Dear colleague,

A narrow space between two resist lines has a great deal of wall for very little liquid. If a filled space is cut off from the rinse bath, its walls, floor and free surface must all take their surfactant from the liquid trapped inside. I derive here the concentration $c_0$ that the entering rinse needs if a concentration $c$ is to remain at equilibrium, and then how fast $c$ falls as the space narrows. The numbers at the end are for a model grating of tall hydrogen silsesquioxane (HSQ) lines.

## Premises and conventions

**Geometry.** The space is a rectangular trench of width $S$, height $H$ and length $L$, uniform along its length. Liquid fills it to the top edges of the lines, where the free surface is flat. The end planes carry no adsorbing surface, and the tops of the lines are dry.

**Closure.** After filling, no surfactant enters or leaves, none penetrates the lines, and no liquid evaporates. The liquid enters with uniform total concentration $c_0$ (amount per volume). All surfaces start without surfactant.

**Equilibrium.** The surfactant is a single nonionic species. At the end it is present in the liquid as single molecules at concentration $c$, and as surface excesses.

**Surface excess.** The excess $\Gamma$ is the amount per area beyond what the liquid would hold if the concentration $c$ continued unchanged up to the dividing surface. At a solid, the dividing surface is the geometric wall. At the free surface it is the plane for which the solvent excess is zero, and this plane lies at height $H$. I write $\Gamma_w$ for the side walls and the floor, which are taken to adsorb alike, and $\Gamma_{LV}$ for the free surface.

**Additivity.** Each surface has the excess it would have alone beside liquid of concentration $c$. The excesses add, with no extra contribution from the corners.

## The balance

Count the surfactant before and after. The entering liquid brings

$$N_{\text{in}} = c_0\,SHL .$$

At equilibrium, the definition of the excess splits the content into a uniform part, which fills the whole volume at concentration $c$, and one part for each surface. The areas are

- two side walls: $2HL$,
- one floor: $SL$,
- one free surface: $SL$.

Therefore

$$N_{\text{eq}} = c\,SHL + \Gamma_w\,(2HL + SL) + \Gamma_{LV}\,SL .$$

Closure requires $N_{\text{in}} = N_{\text{eq}}$. Dividing by the volume $SHL$ gives

$$\boxed{\,c_0 = c + \Gamma_w(c)\left(\frac{2}{S}+\frac{1}{H}\right) + \frac{\Gamma_{LV}(c)}{H}\,} \tag{1}$$

The factor 2 counts the two side walls. Their area per volume is $2/S$, whatever the height. The floor and the free surface each contribute $1/H$. Making the lines taller at fixed $c$ therefore dilutes the demand of the floor and the free surface, but leaves the demand of the side walls untouched.

The walls and floor together take more than the free surface when $\Gamma_w(2H+S) > \Gamma_{LV}S$, that is, when

$$\frac{\Gamma_w}{\Gamma_{LV}} > \frac{S}{2H+S}. \tag{2}$$

In a tall, narrow space the right-hand side is small. A weakly covered wall can then outweigh a well-covered free surface.

## One answer for each fill, and its dependence on width

Equation (1) gives $c_0$ directly when $c$ is prescribed. You will also want the reverse: you know what you poured in, and ask what is left. For this, let both excesses be differentiable functions of $c$ that vanish at $c=0$, with $\Gamma_w$ strictly increasing and $\Gamma_{LV}$ nondecreasing.

The right-hand side of (1) then starts at zero, rises strictly and grows without bound because of its first term. It therefore takes each value $c_0>0$ at one and only one $c>0$.

Now change $S$ at fixed $c_0$ and $H$. Differentiating (1), with a prime for the derivative with respect to $c$, gives

$$0 = \frac{dc}{dS}\left[1+\Gamma_w'\left(\frac{2}{S}+\frac{1}{H}\right)+\frac{\Gamma_{LV}'}{H}\right]-\frac{2\Gamma_w}{S^2},$$

and hence

$$\frac{dc}{dS} = \frac{2\Gamma_w/S^2}{1+\Gamma_w'\left(2/S+1/H\right)+\Gamma_{LV}'/H} > 0 . \tag{3}$$

A narrower space keeps a lower concentration. To find the limit, note that every term on the right of (1) is nonnegative, so the side-wall term alone cannot exceed $c_0$:

$$\Gamma_w(c) \le \frac{c_0 S}{2}.$$

As $S\to0$ the excess $\Gamma_w(c)$ must vanish, and since $\Gamma_w$ is strictly increasing from zero, $c$ vanishes with it. This is the precise sense in which the walls exhaust the rinse: at finite width some surfactant stays dissolved, but its concentration tends to zero.

## A weakly adsorbing surfactant

I express weak adsorption on the walls by Henry's law, and adsorption at the free surface by a Langmuir isotherm:

$$\Gamma_w = k_w c, \qquad \Gamma_{LV} = \Gamma_m\,\frac{c}{c+a}. \tag{4}$$

Here $k_w$ is a length: the thickness of liquid at concentration $c$ that holds as much surfactant as the excess on the same area of wall. The free surface saturates at $\Gamma_m$ and is half saturated at $c=a$. With the abbreviation

$$A = 1 + k_w\left(\frac{2}{S}+\frac{1}{H}\right), \tag{5}$$

the balance (1) becomes

$$c_0 = A\,c + \frac{\Gamma_m}{H}\,\frac{c}{c+a}. \tag{6}$$

**What remains.** Multiply (6) by $c+a$ and collect powers of $c$:

$$A c^2 + B c - a c_0 = 0, \qquad B = A a + \frac{\Gamma_m}{H} - c_0 .$$

The product of the two roots is $-a c_0/A$, which is negative, so one root is positive and the other negative. The concentration is the positive one:

$$c = \frac{1}{A}\left[-\frac{B}{2}+\sqrt{\left(\frac{B}{2}\right)^2+A a c_0}\,\right]. \tag{7}$$

**A ceiling set by the walls.** Divide (6) by $c$:

$$\frac{c_0}{c} = A + \frac{\Gamma_m}{H(c+a)} .$$

The last term is positive and smaller than $\Gamma_m/(aH)$. It follows that

$$\frac{1}{A+\Gamma_m/(aH)} < \frac{c}{c_0} < \frac{1}{A} < \frac{S}{2k_w}. \tag{8}$$

The final inequality holds because $A > 2k_w/S$. The lower bound is approached for very dilute fills, where $c\to0$. The bound $1/A$ is approached for concentrated fills, where the free surface saturates, as long as the premises (4) are kept. Within this model, a stronger fill raises the retained fraction, but cannot lift it above $1/A$.

By (4), the side walls hold $2k_w/S$ times as much surfactant as the uniform part of the liquid. This ratio is set by $k_w$ compared with $S$, and does not depend on $c$. However sparse the layer, the side walls hold more than the uniform part when $S<2k_w$.

**Where the surfactant goes.** The fraction of the total held by the two side walls is

$$\frac{2k_w c}{S c_0} = \frac{2k_w/S}{A+\Gamma_m/[H(c+a)]}.$$

As $S\to0$, both the numerator and $A$ grow as $2k_w/S$, while the remaining terms stay bounded. The fraction tends to 1.

**A characteristic width.** Walls and floor together hold as much surfactant as the uniform part of the liquid when $k_w(2/S+1/H)=1$. Solving for $S$ gives

$$S_* = \frac{2k_wH}{H-k_w}, \qquad H>k_w. \tag{9}$$

In narrower spaces the walls and floor hold more than the liquid. If $H\le k_w$, the floor alone already holds at least as much as the liquid, and the statement is true at every width.

## What this does to the surface tension

The purpose of the surfactant is to lower the surface tension $\gamma$ of the trapped liquid. At constant temperature the Gibbs adsorption equation for our solvent-based dividing surface reads $d\gamma = -\Gamma_{LV}\,d\mu$. Taking the solution as ideally dilute, $d\mu = RT\,dc/c$. Integrating from pure solvent to concentration $c$ with the isotherm (4), the factor $c$ cancels:

$$\Delta\gamma \equiv \gamma(0)-\gamma(c) = RT\,\Gamma_m\int_0^c\frac{dc'}{c'+a} = RT\,\Gamma_m\ln\!\left(1+\frac{c}{a}\right). \tag{10}$$

The concentration in (10) is the one left after adsorption, not the one in your bottle. Since $\Delta\gamma$ increases with $c$, and $c$ decreases with narrowing by (3), the same rinse lowers the tension least in the narrowest closed space.

## What changes if the space stays open

Suppose the space is filled with rinse of concentration $c$ and remains connected to a bath held at $c$. Equilibrium is then reached at $c$ itself, but the surfaces must import what the initial filling did not bring. This amount is $(c_0-c)SHL$, with $c_0$ from (1). Expressed as a number of space volumes of rinse at concentration $c$, it is

$$n = \frac{c_0-c}{c}. \tag{11}$$

An open space thus replaces the demand for a stronger rinse by a demand for supply. You can meet (1) through the initial concentration, or (11) through exchange with the bath.

## Numerical illustration: three spaces in a tall HSQ grating

Take a model HSQ pattern at 298 K with line height $H=$ 300 nm and spaces of 80, 40 and 20 nm. The concentration to be left in the liquid is $c=$ 2 mol m⁻³. The adsorption parameters are assumed:

- wall adsorption length $k_w=$ 100 nm,
- saturation excess of the free surface $\Gamma_m=$ 3 × 10⁻⁶ mol m⁻²,
- half-saturation concentration $a=$ 1 mol m⁻³.

All results below therefore belong to this model.

At the desired concentration, (4) gives $\Gamma_w=$ 2.00 × 10⁻⁷ mol m⁻² and $\Gamma_{LV}=$ 2.00 × 10⁻⁶ mol m⁻². The wall excess is less than a tenth of $\Gamma_m$, so the wall is weakly covered on that scale.

For the narrowest space the three terms of (1) are

- dissolved: 2 mol m⁻³,
- walls and floor: 20.7 mol m⁻³,
- free surface: 6.67 mol m⁻³.

Their sum is $c_0=$ 29.3 mol m⁻³. More than half of the surfactant supplied ends up on the walls and floor.

Now suppose one rinse must serve all three spaces, and you have matched it to the widest. Its concentration is then 14.3 mol m⁻³ everywhere. Equation (7) gives what remains in each closed space, and (10) the resulting reduction in tension:

| $S$ (nm) | $c_0$ needed (mol m⁻³) | $c$ left by the common rinse (mol m⁻³) | $\Delta\gamma$ with the common rinse (mN/m) |
|---:|---:|---:|---:|
| 80 | 14.3 | 2 | 8.17 |
| 40 | 19.3 | 1.35 | 6.37 |
| 20 | 29.3 | 0.857 | 4.60 |

The height, and with it the free-surface area per volume, is the same in every row, so the differences come from the side walls. In the narrowest space less than half of the desired concentration survives. The retained fraction there is 0.0598, below the ceiling $1/A=$ 0.0882 from (8).

Equation (7), evaluated for the common rinse at every width, gives the concentration $c$ plotted here against $S$, together with the two bounds from (8) multiplied by $c_0$. The fill $c_0=$ 14.3 mol m⁻³, the height $H=$ 300 nm and the adsorption parameters above are held fixed. The retained concentration stays between the bounds, drops below the desired value for spaces narrower than 80 nm, and falls towards zero with both bounds as the space closes.

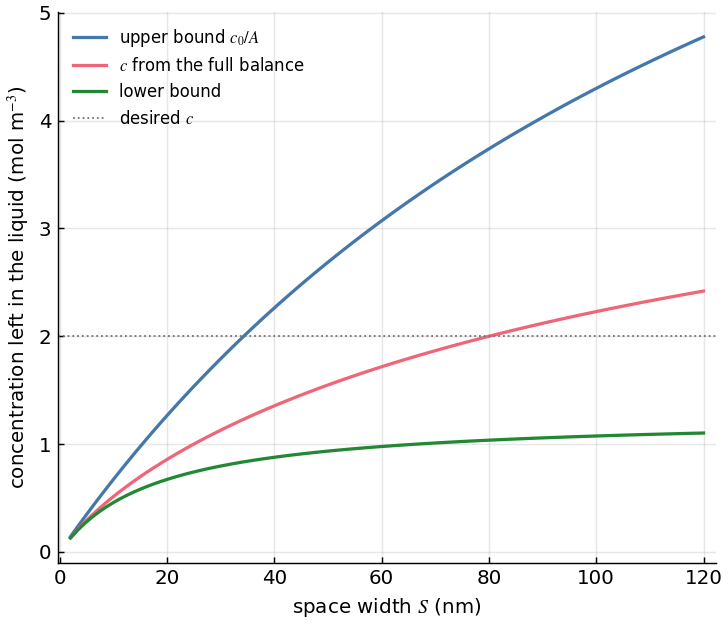

The characteristic width (9) is 300 nm, so in all three spaces the walls and floor hold more surfactant than the liquid. If the narrowest space instead stays open to a bath held at the desired concentration, (11) asks for the surfactant content of 13.7 further space volumes of that rinse.